\section*{Readings and unknowns}

I want the correlation length and the electron--phonon coupling of a soft transverse optical (TO) mode from momentum-relaxation rates. The system is a model conductor of the EuTiO$_3$ kind: a cubic perovskite with one parabolic band and an isotropic soft TO branch. All readings below are made for this exercise, in the form in which a transport calculation would list them. They are not properties of EuTiO$_3$.

The temperature is 300 K. The soft mode has a zone-centre energy $\hbar\omega_T$ of 3 meV and contributes $\chi_0=2000$ to the static transverse susceptibility. The assumed band mass is $m=0.3\,m_e$. The rates contain the two-phonon channel alone:

\begin{center}
\begin{tabular}{ccc}
reading & wave number $k$ (nm$^{-1}$) & rate $\Gamma=1/\tau$ (ps$^{-1}$)\\
1 & 0.4 & 3.04\\
2 & 0.8 & 5.20\\
3 & 1.6 & 7.79
\end{tabular}
\end{center}

Each rate has an independent relative standard error $\sigma$ of 1\,\%, rounding included. I fit readings 1 and 3 and hold back reading 2 as a check. The unknowns are $\xi=s/\omega_T$, where $s$ is the velocity in $\omega^2(q)=\omega_T^2+s^2q^2$, and $g$ in the electron potential $V=gP^2$.

\section*{The potential correlator}

I use SI units and the transform $F(\mathbf q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}F(\mathbf r)$. My premises are Gaussian polarisation fluctuations, classical mode populations, no soft longitudinal part and no screening of $V$ by the carriers. Equipartition then gives
\begin{equation}
G_{ij}(\mathbf q)=A\,\frac{\delta_{ij}-q_iq_j/q^2}{q^2+\xi^{-2}},\qquad
A=\frac{k_BT\,\epsilon_0\chi_0}{\xi^2}.
\end{equation}
With $\kappa=1/\xi$, I write this in real space as $G_{ij}=A(\delta_{ij}f+\partial_i\partial_jh)$, where
\begin{equation}
f=\frac{e^{-\kappa r}}{4\pi r},\qquad
h=\frac{1-e^{-\kappa r}}{4\pi\kappa^2r},\qquad
\nabla^2h=-f,\qquad \nabla^2f=\kappa^2f-\delta(\mathbf r).
\end{equation}
The mean of $V$ shifts the band edge and does not scatter. Wick's theorem gives the fluctuating part:
\begin{equation}
\langle V(\mathbf r)V(0)\rangle_c=2g^2\sum_{ij}G_{ij}^2
=2g^2A^2\Big[f^2+\sum_{ij}(\partial_i\partial_jh)^2\Big].
\end{equation}
The first term is proportional to $g^2T^2e^{-2r/\xi}/r^2$ at fixed $\chi_0$ and $\xi$. The second comes from transversality. Since $h\to1/(4\pi\kappa^2r)$ for $r\gg\xi$, it leaves a tail proportional to $r^{-6}$.

To transform the second term I apply the product rule for the Laplacian repeatedly:
\begin{equation}
\sum_{ij}(\partial_i\partial_jh)^2=\tfrac14\nabla^4h^2+\nabla^2(hf)
-\tfrac12\kappa^2hf+\tfrac12f^2+\tfrac12h(0)\delta(\mathbf r),
\end{equation}
with $h(0)=1/(4\pi\kappa)$. Each product is a sum of terms $e^{-ar}/r^2$, whose transform is $(4\pi/q)\arctan(q/a)$, with $\arctan\to\pi/2$ for $a=0$. In particular, $e^{-2r/\xi}/r^2$ gives $(4\pi/q)\arctan(q\xi/2)$. Collecting terms with $u=q\xi$, I get
\begin{equation}
S_V(q)=\frac{g^2A^2\xi}{2\pi}\,W(u),
\end{equation}
\begin{equation}
\begin{split}
W(u)=\frac12+\frac1u\Big[&\Big(2+u^2+\frac{u^4}{4}\Big)\arctan\frac u2\\
&-\frac{(1+u^2)^2}{2}\arctan u+\frac{\pi u^4}{8}\Big].
\end{split}
\end{equation}
Expansion gives $W\to1$ for $u\to0$ and $W\to3\pi/(4u)$ for $u\to\infty$.

\section*{From correlator to rate}

I treat the potential as static during a collision and use the Born approximation. With spin conserved, the golden rule with the weight $1-\cos\theta$ gives
\begin{equation}
\Gamma(k)=\frac{mk}{\pi\hbar^3}\,\frac12\int_{-1}^{1}d(\cos\theta)\,(1-\cos\theta)\,S_V(q),
\qquad q^2=2k^2(1-\cos\theta).
\end{equation}
Changing the variable to $q$ turns this into
\begin{equation}
\Gamma(k)=\frac{m}{4\pi\hbar^3k^3}\int_0^{2k}dq\,q^3S_V(q)
=\frac{mg^2A^2}{8\pi^2\hbar^3}\,\Phi(k\xi),
\qquad \Phi(y)=\frac{M(2y)}{y^3}.
\end{equation}
Here $M(U)=\int_0^Uu^3W(u)\,du$. Integration by parts removes the arctangents from the integrand and gives
\begin{equation}
\begin{split}
M(U)={}&\frac{9U^4}{70}-\frac{44U^2}{105}+\frac{\pi U^7}{56}
+\Big(\frac{2U^3}{3}+\frac{U^5}{5}+\frac{U^7}{28}\Big)\arctan\frac U2\\
&-\Big(\frac{U^3}{6}+\frac{U^5}{5}+\frac{U^7}{14}\Big)\arctan U\\
&+\frac{184}{105}\ln\Big(1+\frac{U^2}{4}\Big)-\frac{2}{105}\ln(1+U^2).
\end{split}
\end{equation}

The limits of $W$ give $\Phi\to4y$ for small $y$ and $\Phi\to2\pi$ for large $y$. Hence
\begin{equation}
\Gamma\to\frac{mg^2A^2}{2\pi^2\hbar^3}\,k\xi\quad(k\xi\ll1),\qquad
\Gamma\to\frac{mg^2A^2}{4\pi\hbar^3}\quad(k\xi\gg1).
\end{equation}
The second limit does not depend on the electron energy. At fixed $g$, $\chi_0$ and $\xi$, both limits scale as $T^2$.

\section*{Inverting the two readings}

The coupling, the mass and $A$ cancel from the ratio of two rates at one temperature:
\begin{equation}
\frac{\Gamma_3}{\Gamma_1}=\frac{\Phi(k_3\xi)}{\Phi(k_1\xi)}.
\end{equation}
The left side is 2.56. For trial lengths of 0.3, 0.6, 1.2 and 2.4 nm, the right side is 3.56, 3.04, 2.38 and 1.79. These values fall along the list, and the measured ratio lies between the second and the third. By continuity there is a root between those two lengths, and this is the root I take:
\begin{equation}
\xi=0.998\ \mathrm{nm},\qquad s=\xi\omega_T=4.55\ \mathrm{km\,s^{-1}}.
\end{equation}
The scaled wave numbers $k_1\xi=0.399$ and $k_3\xi=1.60$ lie on either side of 1, so I keep the full $\Phi$ rather than either limit.

With $\xi$ known, reading 1 fixes the size of the coupling. The rate contains $g^2$, so its sign stays undetermined:
\begin{equation}
|g|=\frac{\xi^2}{k_BT\,\epsilon_0\chi_0}
\sqrt{\frac{8\pi^2\hbar^3\Gamma_1}{m\,\Phi(k_1\xi)}}
=2.26\ \mathrm{eV\,m^4\,C^{-2}}.
\end{equation}
This value rests on the assumed mass and belongs to the model.

\section*{How the data errors carry through}

I need the logarithmic slope of $\Phi$. Differentiating $M(2y)/y^3$ gives
\begin{equation}
p(y)=\frac{d\ln\Phi}{d\ln y}=\frac{(2y)^4W(2y)}{M(2y)}-3 .
\end{equation}
Let $p_i=p(k_i\xi)$ and let $\delta_i$ be the relative error of $\Gamma_i$. Because $A\propto\xi^{-2}$, the rate varies as $g^2\xi^{-4}\Phi(k\xi)$ when the other inputs are fixed. To first order,
\begin{equation}
\delta_i=2\,\delta\ln|g|+(p_i-4)\,\delta\ln\xi,\qquad i=1,3.
\end{equation}
Solving the pair with $D=p_1-p_3$ gives
\begin{equation}
\delta\ln\xi=\frac{\delta_1-\delta_3}{D},\qquad
\delta\ln|g|=\frac{(4-p_3)\delta_1-(4-p_1)\delta_3}{2D}.
\end{equation}
For independent errors of equal size $\sigma$, the standard errors are
\begin{equation}
\frac{\sigma_\xi}{\xi}=\frac{\sqrt2\,\sigma}{D},\qquad
\frac{\sigma_g}{|g|}=\frac{\sigma}{2D}\sqrt{(4-p_1)^2+(4-p_3)^2}.
\end{equation}

At the root, $p_1=0.851$ and $p_3=0.472$, so $D=0.380$. The errors are 3.7\,\% in $\xi$ and 6.2\,\% in $|g|$. Thus
\begin{equation}
\xi=(1.00\pm0.04)\ \mathrm{nm},\qquad
|g|=(2.26\pm0.14)\ \mathrm{eV\,m^4\,C^{-2}}.
\end{equation}
With $\omega_T$ taken as exact, $s$ has the same relative error as $\xi$.

Both errors exceed $\sigma$ because the inversion divides by the slope difference $D$. The limits of $\Phi$ show where this becomes severe: $p\to1$ for $k\xi\ll1$ and $p\to0$ for $k\xi\gg1$. Two readings deep in the same limit have $D\to0$, and $\xi$ then cannot be extracted from their ratio. 

The two results must not be quoted as independent. Their correlation coefficient is
\begin{equation}
\rho=\frac{8-p_1-p_3}{\sqrt2\,\sqrt{(4-p_1)^2+(4-p_3)^2}}=0.998.
\end{equation}
An overestimated $\xi$ therefore tends to come with an overestimated $|g|$. The combination $|g|/\xi^2$, which sets the prefactor of $\Gamma$, removes most of this shared error:
\begin{equation}
\delta\ln\frac{|g|}{\xi^2}=\frac{p_1\delta_3-p_3\delta_1}{2D},\qquad
\text{standard error}\quad \frac{\sigma}{2D}\sqrt{p_1^2+p_3^2}.
\end{equation}
This comes to 1.3\,\%.

Errors in the other inputs act separately. At fixed rates and wave numbers,
\begin{equation}
\delta\ln|g|=-\delta\ln\chi_0-\delta\ln T-\tfrac12\,\delta\ln m,
\end{equation}
while $\xi$ does not change. A wrong mass or susceptibility therefore leaves the fitted length intact and rescales the coupling.

\section*{The held-back reading}

The fit predicts
\begin{equation}
\Gamma_2^{\rm fit}=\Gamma_1\frac{\Phi(k_2\xi)}{\Phi(k_1\xi)}
=5.20\ \mathrm{ps^{-1}},
\end{equation}
against the listed 5.20 ps$^{-1}$. To judge the difference I propagate the errors of the prediction too. Since $\delta\ln\Gamma_2^{\rm fit}=\delta_1+(p_2-p_1)\,\delta\ln\xi$,
\begin{equation}
\delta\ln\Gamma_2^{\rm fit}=w\,\delta_1+(1-w)\,\delta_3,\qquad w=\frac{p_2-p_3}{D}.
\end{equation}
The relative difference between prediction and reading then has standard error
\begin{equation}
\sigma\sqrt{1+w^2+(1-w)^2}=1.2\,\%.
\end{equation}
The actual difference is smaller than this, so reading 2 is consistent with the fit.

The plot below shows the fitted rate against wave number at 300 K, with $\xi=0.998$ nm and $|g|$ held at their fitted values, together with its two limits and the three readings. The readings lie where the full curve bends from the linear rise towards the constant rate, and the held-back reading falls on the curve fixed by the other two.

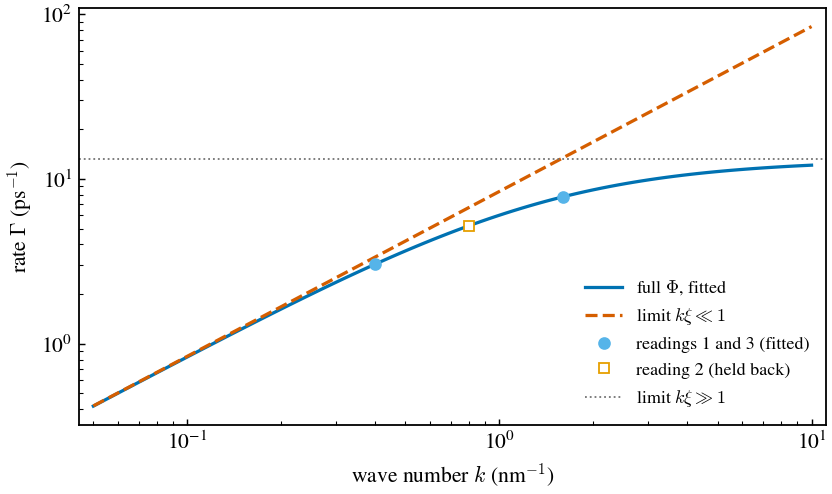

\section*{Checking the premises at the fitted values}

At wave number $2k_3$ the fitted branch has $\hbar\omega=10.0$ meV. Two such quanta together lie below $k_BT=25.9$ meV. Classical populations for pair members of still larger wave number remain a premise.

The static treatment is tested hardest at $k_1$, since $\omega(2k)/k^2$ decreases with $k$. There the electron energy $\hbar^2k_1^2/2m$ is 20.3 meV, and two quanta at $2k_1$ carry 7.68 meV, which is less. The level width $\hbar\Gamma_1$ of 2.00 meV is also below the electron energy. The fitted parameters thus satisfy these energy inequalities, and the inferred $\xi$ and $|g|$ hold under the static, classical and Born premises stated above.